## How long does a buried void survive annealing in implanted germanium?

I'm modelling self-implanted germanium annealed at 600 °C, with buried spherical voids of radius 10 nm. The voids lose vacancies by bulk diffusion to distant sinks. I have the law

$$R^3=R_0^3-\frac{6\gamma\Omega^2D_VC_V}{kT}\,t ,$$

with surface energy $\gamma$, atomic volume $\Omega$, vacancy diffusivity $D_V$ and equilibrium vacancy number density $C_V$. It needs $2\gamma\Omega/(RkT)$ to be small, but $R$ goes to zero. Can I still use it for the lifetime, and how does the lifetime scale outside its range?

---

## Answer

Yes, provided the ratio is small at the *initial* radius. For your voids it is 0.382, with the assumed parameters below, and the cubic law overestimates the lifetime. Here is the scaling, with corrections.

### Premises and rate equation

The void is empty and stays spherical, $\gamma$ is isotropic, and the crystal is stress-free. Vacancies are dilute, in local equilibrium at the void surface, and diffuse steadily. The sinks form a concentric shell of radius $b$ that holds the density at $C_V$. The continuum description is kept down to $R=0$.

Moving one vacancy from void to crystal shrinks the void by $\Omega$ and lowers its surface energy by $2\gamma\Omega/R$. The density at the void surface is therefore

$$C_R=C_V e^{\ell/R},\qquad \ell=\frac{2\gamma\Omega}{kT}.$$

The steady solution between $R$ and $b$ carries $4\pi RD_V(C_R-C_V)/(1-R/b)$ vacancies per unit time. Each removes a volume $\Omega$, so with $n=\Omega C_V$

$$R\frac{dR}{dt}=-nD_V\,\frac{e^{\ell/R}-1}{1-R/b}.$$

For $\ell\ll R\ll b$ this becomes $R^2\,dR/dt=-nD_V\ell$, which integrates to your law. Its lifetime is

$$\tau_0=\frac{R_0^3}{3nD_V\ell}=\frac{kT\,R_0^3}{6\gamma\Omega^2D_VC_V}.$$

### Dimensional analysis

The lifetime $\tau$ depends on $R_0,\gamma,\Omega,kT,D_V,C_V,b$. These eight quantities involve length, time and energy, which leaves five groups:

$$\frac{D_V\tau}{R_0^2},\quad \frac{\gamma R_0^2}{kT},\quad \frac{\Omega}{R_0^3},\quad n,\quad \beta=\frac{R_0}{b}.$$

The rate equation merges the second and third into $\varepsilon=\ell/R_0$, and $n$ multiplies the rate. Integrating with $s=R/R_0$ gives

$$\tau=\tau_0\,\Phi(\varepsilon,\beta),\qquad \Phi=3\varepsilon\int_0^1\frac{s(1-\beta s)}{e^{\varepsilon/s}-1}\,ds .$$

### Capillarity: small and large $\varepsilon$

Take $\beta\to0$ and put $x=\varepsilon/s$:

$$\Phi(\varepsilon,0)=3\varepsilon^3\int_\varepsilon^\infty\frac{dx}{x^3(e^x-1)}.$$

**Large voids, $\varepsilon\ll1$.** Use $1/(e^x-1)=1/x-1/2+x/12+O(x^3)$. After these three terms are subtracted, the remaining integral converges at both ends, so it contributes $O(\varepsilon^3)$ to $\Phi$:

$$\Phi=1-\tfrac34\varepsilon+\tfrac14\varepsilon^2+O(\varepsilon^3).$$

This also settles your worry about $R\to0$. The stage from $R=\ell$ to zero takes $\varepsilon^3\Phi(1,0)\,\tau_0$, a vanishing fraction of the life as $\varepsilon\to0$.

**Small voids, $\varepsilon\gg1$.** Now $1/(e^x-1)\simeq e^{-x}$, and integration by parts gives

$$\Phi=3e^{-\varepsilon}\left[1-\frac{3}{\varepsilon}+O(\varepsilon^{-2})\right].$$

**Crossover.** The leading forms $1$ and $3e^{-\varepsilon}$ meet at $\varepsilon=\ln3$, or $R_0=\ell/\ln3$. The full integral there is 0.423.

The lifetime ratio $\Phi=\tau/\tau_0$ is plotted against $\varepsilon$ for distant sinks, $\beta\to0$, together with the two leading forms. The full integral runs below both of them and bends from the cubic law towards the exponential decay. Your voids, at $\varepsilon=$ 0.382, lie on the cubic side of the crossover, but their ratio has already dropped to 0.748.

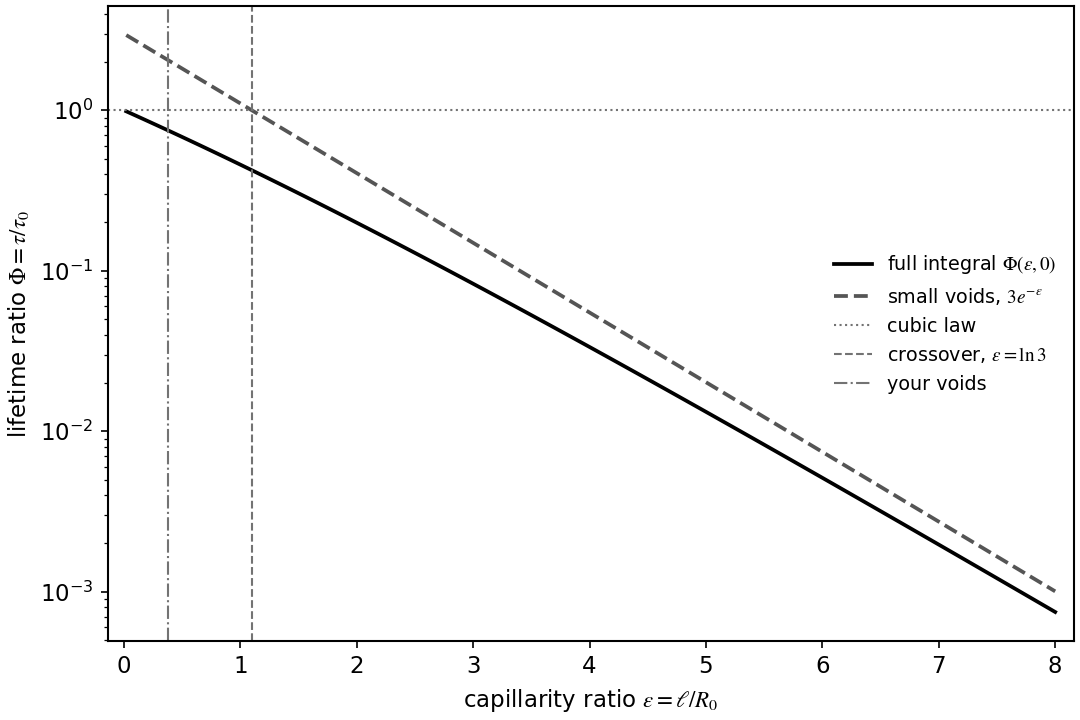

The local size exponent follows from differentiating $\tau$ at fixed $\ell$:

$$p=\frac{d\ln\tau}{d\ln R_0}=\frac{3\varepsilon}{(e^\varepsilon-1)\,\Phi(\varepsilon,0)} .$$

It tends to $3+\tfrac34\varepsilon$ for small $\varepsilon$ and to $\varepsilon+3$ for large $\varepsilon$.

### Sink distance: small and large $\beta$

For $\varepsilon\to0$ the integral is elementary:

$$\Phi(0,\beta)=3\int_0^1 s^2(1-\beta s)\,ds=1-\tfrac34\beta .$$

- **Distant sinks, $\beta\ll1$:** the lifetime falls by the fraction $3\beta/4$.
- **Close sinks, $\beta=1-\delta$ with $\delta\ll1$:** $\Phi=\tfrac14+\tfrac34\delta$. The initial rate grows as $1/\delta$, but the lifetime stays finite because the gap widens.
- **Crossover:** at $\beta=1/2$ the sinks double the initial rate.

### Vacancy fraction: is the diffusion steady?

Suppose the crystal starts at density $C_V$, with $\varepsilon\ll1$ and $R_0\ll b$. Then $u=r(C-C_V)$ obeys $\partial_tu=D_V\partial_r^2u$, with the constant value $U=\ell C_V$ at the void. The void radius obeys

$$R^2\frac{dR}{dt}=-\Omega D_V\left(U-R\,\partial_ru\right).$$

**Short diffusion time, $b^2/D_V\ll\tau_0$.** With the void taken as the origin for $u$, the Fourier solution gives

$$-\partial_ru\big|_0=\frac Ub\left[1+2\sum_{m=1}^{\infty}e^{-m^2\pi^2D_Vt/b^2}\right].$$

The time integral of the transient part is $Ub/(3D_V)$. Since $R\simeq R_0$ during the transient, the start-up shortens the life by $R_0b/(3D_V)$, a fraction $n\varepsilon b/R_0$ of $\tau_0$.

**Long diffusion time, $b^2/D_V\gg\tau_0$.** Now $-\partial_ru|_0=U/\sqrt{\pi D_Vt}$. Inserting $R=R_0(1-t/\tau_0)^{1/3}$ in this correction gives the lost fraction

$$\frac{\Gamma(4/3)}{\Gamma(11/6)}\sqrt{3n\varepsilon}.$$

**Crossover.** The two times match at $b_*=\sqrt{D_V\tau_0}=R_0/\sqrt{3n\varepsilon}$. The dilute premise $n\ll1$ excludes a large-$n$ regime.

### Numbers for your anneal

These are results of a model, with assumed parameters:

- $\gamma=$ 1 J/m² and $\Omega=$ 0.023 nm³
- $D_V=$ 10⁻⁷ cm²/s and $C_V=$ 10¹³ cm⁻³
- $b=$ 200 nm

They give $\ell=$ 3.82 nm and a capillary crossover radius of 3.47 nm. For distant sinks:

| $R_0$ (nm) | $\varepsilon$ | $\tau_0$ (s) | $\Phi(\varepsilon,0)$ | $\tau$ (s) |
|---|---|---|---|---|
| 1 | 3.82 | 38.0 | 0.0397 | 1.51 |
| 10 | 0.382 | 3.80 × 10⁴ | 0.748 | 2.84 × 10⁴ |
| 100 | 0.0382 | 3.80 × 10⁷ | 0.972 | 3.69 × 10⁷ |

At your radius the local exponent is $p=$ 3.30, so the lifetime rises faster than $R_0^3$.

The assumed shell has $\beta=$ 0.0500, and the full integral gives $\Phi(\varepsilon,\beta)=$ 0.719. The start-up transient is in the short-diffusion regime, since $b_*=$ 0.0616 cm exceeds $b$. Its small-$\varepsilon$ estimate is a loss of 6.67 × 10⁻⁵ s.

**Result:** the cubic law gives 10.6 hours. With capillarity and the sink shell included, the model void lasts **7.58 hours**.